# Burial-time law for substitutional carbon in cyclically grown Si:C

## Problem

A Si:C film is grown by repeated cycles: deposition, purge 1, etch, purge 2. All four steps run at the same temperature.

| Quantity | Symbol | Value |
|---|---|---|
| temperature | $T$ | 820 K |
| instantaneous deposition rate | $G$ | 0.2 nm/s |
| deposition time | $t_d$ | 20 s |
| purge 1, after deposition | $t_1$ | 4 s |
| etch rate | $R$ | 0.1 nm/s |
| etch time | $t_e$ | 10 s |
| purge 2, after etch | $t_2$ | 6 s |
| total carbon, atomic | $c$ | 1.2 % |

Assumed model parameters:

- attempt rate $\nu$ = 10¹³ s⁻¹
- conversion barrier $E$ = 2.2 eV
- burial height $h$ = 0.2 nm

**Premises**

1. Each carbon atom arrives on a substitutional site.
2. Under an overlayer thinner than $h$, it converts irreversibly to a non-substitutional form at the rate $k=\nu\,e^{-E/k_BT}$. Under an overlayer of thickness $h$ or more, it does not convert.
3. The rate $k$ is the same in deposition, purge and etch.
4. The surface stays flat. The etch removes film regardless of the state of its carbon.
5. Carbon is deposited uniformly in depth, and converted carbon stays at its depth.

**Convention.** The substitutional fraction is substitutional carbon divided by total carbon. It is evaluated for the film left by one cycle, after the next deposition has covered it.

**Find**

- (a) the substitutional fraction $F$ of carbon that is buried once and never re-exposed;
- (b) the fraction $\bar f$ averaged over the film left by one cycle, and the substitutional carbon content;
- (c) the fraction obtained if the net growth rate replaces $G$, and the sign of the error;
- (d) the deposition rate that gives $F$ = 0.9, the cycle average at that rate, and the upper bound on $\bar f$ as $G$ grows, with deposited thickness and etch conditions fixed;
- (e) the factor by which $G$ must rise to keep $F$ unchanged when $T$ rises by 10 K.

## Solution

### (a) One burial

Let $S(t)$ be the probability that an atom is still substitutional after exposure time $t$. Conversion is first order and irreversible:

$$\frac{dS}{dt}=-kS,\qquad S(0)=1\quad\Rightarrow\quad S(t)=e^{-kt}.$$

During deposition the overlayer thickens at the rate $G$. It reaches $h$ after

$$t_b=\frac{h}{G}.$$

Conversion then stops, so

$$\boxed{F=\exp\!\left[-\frac{\nu h}{G}\,e^{-E/k_BT}\right]}$$

The rate $G$ here is the one at which the overlayer grows while the atom is being buried: the instantaneous deposition rate.

Numbers:

- $E/k_BT$ = 31.1
- $k$ = 0.301 s⁻¹
- $t_b$ = (0.2 nm)/(0.2 nm/s) = 1 s
- $kt_b$ = (0.301 s⁻¹)(1 s) = 0.301
- $F$ = 0.740

### (b) Average over one cycle

**Thicknesses.**

- deposited: $Gt_d$ = 4 nm
- etched: $d_e=Rt_e$ = 1 nm
- net: $\Delta=Gt_d-d_e$ = 3 nm

Both $d_e$ and $\Delta$ exceed $h$. The derivation uses these two inequalities.

**Which atoms are re-exposed.** Let $u$ be the depth of a surviving atom below the surface at the end of the etch, $0<u<\Delta$. At the end of deposition its overlayer was $u+d_e>h$, so its first burial was complete and took $h/G$. Purge 1 therefore adds no exposure.

The etch thins the overlayer from $u+d_e$ to $u$.

- If $u\ge h$, the atom stays buried. Its exposure is $h/G$ and its fraction is $F$.
- If $u<h$, the atom is exposed again, as follows.

| Interval | Added exposure |
|---|---|
| end of etch, overlayer falls from $h$ to $u$ | $(h-u)/R$ |
| purge 2, overlayer stays at $u$ | $t_2$ |
| next deposition, overlayer rises from $u$ to $h$ | $(h-u)/G$ |

In the next etch the overlayer falls no lower than $u+\Delta>h$, so no further exposure follows. With

$$b=\frac1R+\frac1G,$$

the total exposure is

$$\tau(u)=\begin{cases}\dfrac hG+t_2+b(h-u), & 0<u<h,\\ \dfrac hG, & h\le u<\Delta.\end{cases}$$

**Average.** Carbon is uniform in depth, so

$$\bar f=\frac1\Delta\int_0^\Delta e^{-k\tau(u)}\,du
=\frac F\Delta\left[\Delta-h+e^{-kt_2}\int_0^h e^{-kb(h-u)}\,du\right].$$

The last integral is $(1-e^{-kbh})/(kb)$. Hence

$$\boxed{\bar f=F\left[1-\frac h\Delta+e^{-kt_2}\,\frac{1-e^{-kbh}}{kb\Delta}\right]}$$

Numbers:

- $b$ = 15 s/nm
- $kbh$ = (0.301 s⁻¹)(15 s/nm)(0.2 nm) = 0.903
- $kt_2$ = (0.301 s⁻¹)(6 s) = 1.81
- re-exposed share of the film: $h/\Delta$ = 0.0667
- $\bar f$ = 0.696
- substitutional carbon: $c\bar f$ = (1.2 %)(0.696) = 0.835 %, atomic

### (c) Why the net rate fails

The cycle lasts $t_c=t_d+t_1+t_e+t_2$ = 40 s. The net rate is

$$G_{\rm net}=\frac{\Delta}{t_c},$$

which equals 0.0750 nm/s. Putting it in place of $G$ gives

- burial time $h/G_{\rm net}$ = 2.67 s
- $e^{-kh/G_{\rm net}}$ = 0.448

This is below $\bar f$ = 0.696. The sign follows from an exposure balance. The mean exposure of the surviving atoms is

$$\langle\tau\rangle=\frac1\Delta\int_0^\Delta\tau(u)\,du=\frac hG+\frac h\Delta\left(t_2+\frac{bh}{2}\right),$$

which equals 1.50 s. Insert $t_d=(\Delta+d_e)/G$ and $t_e=d_e/R$ into $h/G_{\rm net}=ht_c/\Delta$ and subtract:

$$\frac{h}{G_{\rm net}}-\langle\tau\rangle=\frac h\Delta\left[t_1+b\left(d_e-\frac h2\right)\right]>0 .$$

**Origin of the excess.** Take the atoms that the etch removes, and let $v$ be their depth at the end of deposition, $0<v<d_e$.

- For $v<h$ the exposure is $v/G+t_1+v/R=t_1+bv$.
- For $v\ge h$ it is $h/G+h/R=bh$.

Integration over $v$ gives

$$ht_1+\frac{bh^2}{2}+(d_e-h)\,bh=h\left[t_1+b\left(d_e-\frac h2\right)\right].$$

Divided by $\Delta$, this is the excess found above. The net rate thus charges the surviving carbon with the exposure of carbon that has left the film.

**Sign of the error.** The exponential is convex, so Jensen's inequality gives

$$\bar f=\langle e^{-k\tau}\rangle\ge e^{-k\langle\tau\rangle}>e^{-kh/G_{\rm net}} .$$

Under the premises, with $d_e\ge h$ and $\Delta\ge h$, the net rate underestimates the substitutional fraction.

### (d) Deposition rate for a target fraction

Solve the law of part (a) for $G$ at a target $F_*$:

$$G_*=\frac{kh}{\ln(1/F_*)} .$$

For $F_*$ = 0.9:

- $kh$ = (0.301 s⁻¹)(0.2 nm) = 0.0602 nm/s
- $\ln(1/F_*)$ = 0.105
- $G_*$ = 0.571 nm/s

To keep the deposited thickness at 4 nm, the deposition time becomes 7.00 s. Then $\Delta$ is unchanged, and the formula of part (b) with $G=G_*$ gives

- $\bar f(G_*)$ = 0.847

The average lies below the target because the top layer of thickness $h$ is re-exposed in each cycle.

**Upper bound.** At fixed $\Delta$, $R$ and $t_2$, each $\tau(u)$ decreases as $G$ increases, so $\bar f$ increases with $G$. In the limit $G\to\infty$, $F\to1$ and $b\to1/R$:

$$\bar f_\infty=1-\frac h\Delta+e^{-kt_2}\,\frac{R}{k\Delta}\left(1-e^{-kh/R}\right).$$

- $\bar f_\infty$ = 0.942

Faster deposition cannot raise the average above this value. The remaining loss occurs at the end of the etch and in purge 2.

The plot below shows $F$, $\bar f$ and the net-rate estimate against $G$ at 820 K, with the deposited thickness held at 4 nm and the etch and purge conditions unchanged. As $G$ grows, $F$ approaches 1, while $\bar f$ levels off at the bound $\bar f_\infty$. The net-rate estimate lies below $\bar f$ over the whole range.

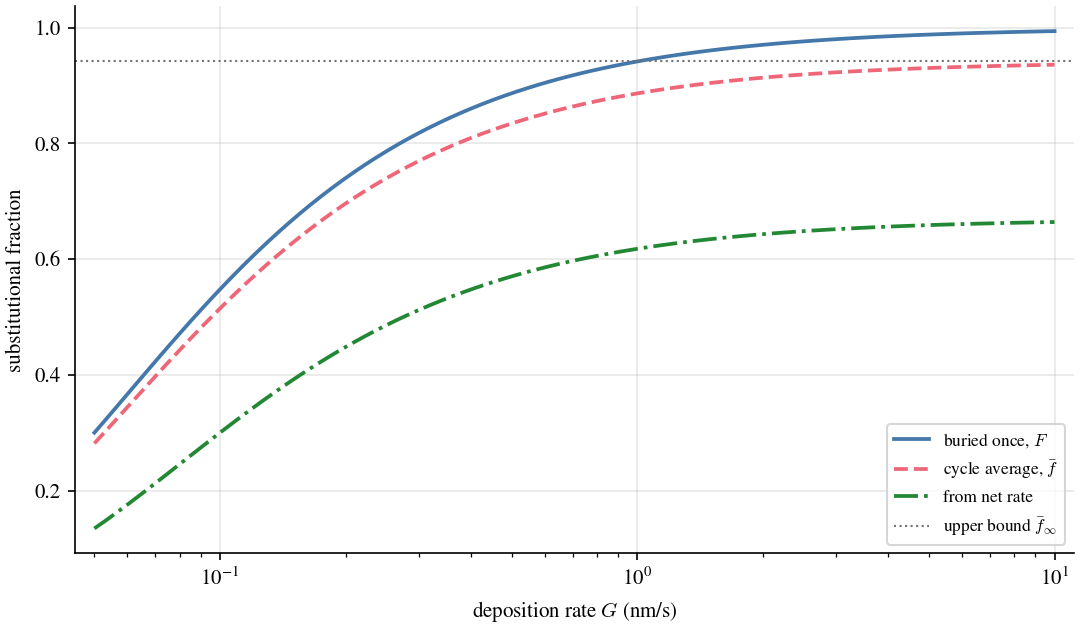

### (e) Rate compensation for a temperature rise

$F$ depends on $T$ and $G$ through $k(T)/G$ alone, at fixed $h$. Equal $F$ at $T$ and $T'=T+\delta T$ requires

$$\frac{G'}{G}=\frac{k(T')}{k(T)}=\exp\!\left[\frac{E}{k_B}\left(\frac1T-\frac1{T'}\right)\right].$$

For $\delta T$ = 10 K:

- $T'$ = 830 K
- $G'/G$ = 1.46
- $G'$ = (1.46)(0.2 nm/s) = 0.291 nm/s

## Results

| Quantity | Value |
|---|---|
| $F$, carbon buried once | 0.740 |
| $\bar f$, cycle average | 0.696 |
| fraction from the net rate | 0.448 |
| substitutional carbon, atomic | 0.835 % |
| $G_*$ for $F$ = 0.9 | 0.571 nm/s |
| upper bound $\bar f_\infty$ | 0.942 |
| $G'/G$ for a rise of 10 K | 1.46 |

These values belong to the model with the assumed $\nu$, $E$ and $h$.